\appendix
\section{Rigid shift and Pulay terms for a niobium sphere}

\subsection*{Problem}

A nucleus with $Z=41$ in bcc Nb moves by $u$ along $z$, carrying its muffin-tin sphere. Write $\delta=\partial/\partial u$ at $u=0$, $\lambda=Ze^2/4\pi\epsilon_0$ and $H=-\hbar^2\nabla^2/2m_e+V$; orbitals are real. Assume a lattice parameter $a=3.3$~\AA{} and touching spheres of radius $S=\sqrt3a/4$. All results belong to this model.

(a) Remove the nuclear singularity from the first-order Schr\"odinger equation.

(b) For two $1s$ electrons in $V=-\lambda/r$, compare each term of the force constant with the stiffness $K$ per atom of springs between adjacent (100) planes that reproduce $C_{11}=246.5$~GPa (compiled room-temperature value, Blaschke).

(c) Take an isolated sphere with $V=\lambda(1/S-1/r)$ inside and $V=0$ outside. With $x=r/S$, assume model linear muffin-tin orbitals $s=S^{-3/2}f(x)Y_{00}$ and $p=S^{-3/2}g(x)Y_{10}$, whose heads
\begin{equation}
f=\tfrac12(3-x^2),\qquad g=\tfrac12(5x-3x^3)
\end{equation}
match the tails $x^{-1}$ and $x^{-2}$ in value and slope. Evaluate each term of $\delta\langle p|H-\varepsilon|s\rangle$ at fixed $\varepsilon=0$ when potential and orbitals move rigidly.

\subsection*{Solution}

(a) Inside the sphere let $V=-\lambda/|\mathbf r-u\hat{\mathbf z}|+W$, with $\delta W$ and $\nabla W$ bounded. The first-order equation
\begin{equation}
(H-\varepsilon)\,\delta\psi=-(\delta V-\delta\varepsilon)\psi
\end{equation}
contains the singular $\delta V=-\lambda\cos\theta/r^2+\delta W$. The commutator $[\partial_z,H]=\partial_zV$ gives $\langle m|\partial_zV|n\rangle=(\varepsilon_n-\varepsilon_m)\langle m|\partial_z|n\rangle$ between eigenstates and, locally, $(H-\varepsilon)\partial_z\psi=-(\partial_zV)\psi$. Substituting $\delta\psi=-\partial_z\psi+\chi$ leaves a bounded source for the soft part $\chi$:
\begin{equation}
(H-\varepsilon)\chi=-(\delta W+\partial_zW-\delta\varepsilon)\psi .
\end{equation}

(b) Here $W=0$ and, by parity, $\delta\varepsilon=0$, so normalization gives $\chi=0$. With $\psi=e^{-r/b}/\sqrt{\pi b^3}$, $b=a_0/Z$ and $a_0$ the Bohr radius, differentiate the Hellmann--Feynman formula and use spherical symmetry and Poisson's equation:
\begin{align}
2\,\delta^2\varepsilon&=2\langle\psi|\partial_z^2V|\psi\rangle+4\langle\partial_z\psi|\partial_zV|\psi\rangle\nonumber\\
&=\frac{8\pi}{3}\lambda\psi(0)^2+\frac{16\pi}{3}\lambda\int_0^\infty\psi\frac{d\psi}{dr}\,dr=K_0-K_0 .
\end{align}
For $\lambda=590$~eV\,\AA{} and $b=0.0129$~\AA,
\begin{equation}
K_0=\frac{8\lambda}{3b^3}=1.17 \times 10^{10}\ \mathrm{N/m}.
\end{equation}
Under a uniaxial strain $\eta$ the energy per atom is $\frac12K(\eta a/2)^2=\frac12C_{11}\eta^2a^3/2$, so $K=2aC_{11}=163$~N/m. A relative error of $1.4 \times 10^{-8}$ in either cancelling term thus equals the whole stiffness $K$.

(c) Split $M=\langle p|H-\varepsilon|s\rangle$ into integrals over the sphere and its exterior. Since the boundary moves, the Reynolds transport theorem gives
\begin{align}
\delta M={}&\underbrace{\langle p|\delta V|s\rangle}_{B}
+\underbrace{\langle\delta p|H-\varepsilon|s\rangle}_{P_1}
+\underbrace{\langle p|H-\varepsilon|\delta s\rangle}_{P_2}\nonumber\\
&+\underbrace{S^2\oint d\Omega\,\cos\theta\,\bigl[p(H-\varepsilon)s\bigr]_{\mathrm{in}-\mathrm{out}}}_{\Sigma},
\end{align}
with the brackets integrated region by region. The Pulay term $P_1$ and the surface term $\Sigma$ vanish if $(H-\varepsilon)s=0$ in both regions. If $p$ also solves this equation and $\delta s$ is continuous in value and slope, Green's theorem removes $P_2$ for decaying orbitals.

In the model, $\delta s=-\partial_zs$ and $\delta p=-\partial_zp$. The tails are harmonic, so the exterior contributes nothing. Inside, $\nabla^2s=-3S^{-7/2}Y_{00}$, the function $\partial_zs=-S^{-5/2}xY_{10}/\sqrt3$ is harmonic, and the spherical part of $\partial_zp$ is $\frac{15}{2}S^{-5/2}(1-x^2)Y_{00}/\sqrt3$. With $S=1.43$~\AA, define
\begin{equation}
A=\frac{\lambda}{\sqrt3S^2}=166.93\ \text{eV/\AA},\qquad
D=\frac{\sqrt3\hbar^2}{2m_eS^3}=2.26\ \text{eV/\AA}.
\end{equation}
Then
\begin{align}
B&=-A\int_0^1fg\,dx=-\tfrac98A=-187.80\ \text{eV/\AA},\\
P_1&=\tfrac{15}{2}\int_0^1(1-x^2)\bigl[A(x-x^2)f-Dx^2\bigr]dx\nonumber\\
&=\tfrac{17}{14}A-D=200.44\ \text{eV/\AA},\\
P_2&=-A\int_0^1(x^2-x^3)g\,dx=-\tfrac{5}{56}A=-14.90\ \text{eV/\AA},\\
\Sigma&=D=2.26\ \text{eV/\AA}.
\end{align}
The Pulay terms cancel the nuclear term $B$ and leave the kinetic remainder $-D$. The surface term, which arises from the jump of $\nabla^2s$, cancels this remainder, so $\delta M=0$, as translational invariance requires.

The plot below shows $B$, $P_1$, $P_2$ and their sum with the radial integrals taken only up to $x$, for $Z=41$ and $S=1.43$~\AA. The cancellation is not local: $P_1$ outweighs $B$ in the inner part of the sphere, while $P_2$ stays small throughout. Only at the boundary $x=1$ does the sum fall to $-D=-2.26$~eV/\AA, the remainder that $\Sigma$ removes.

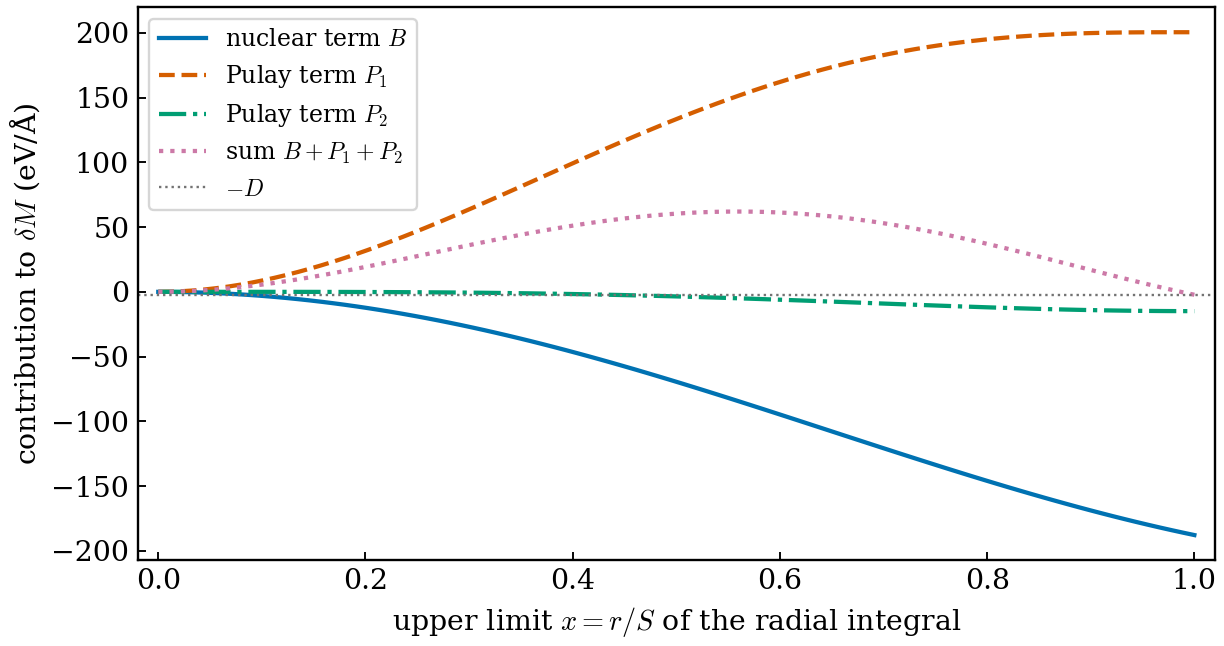

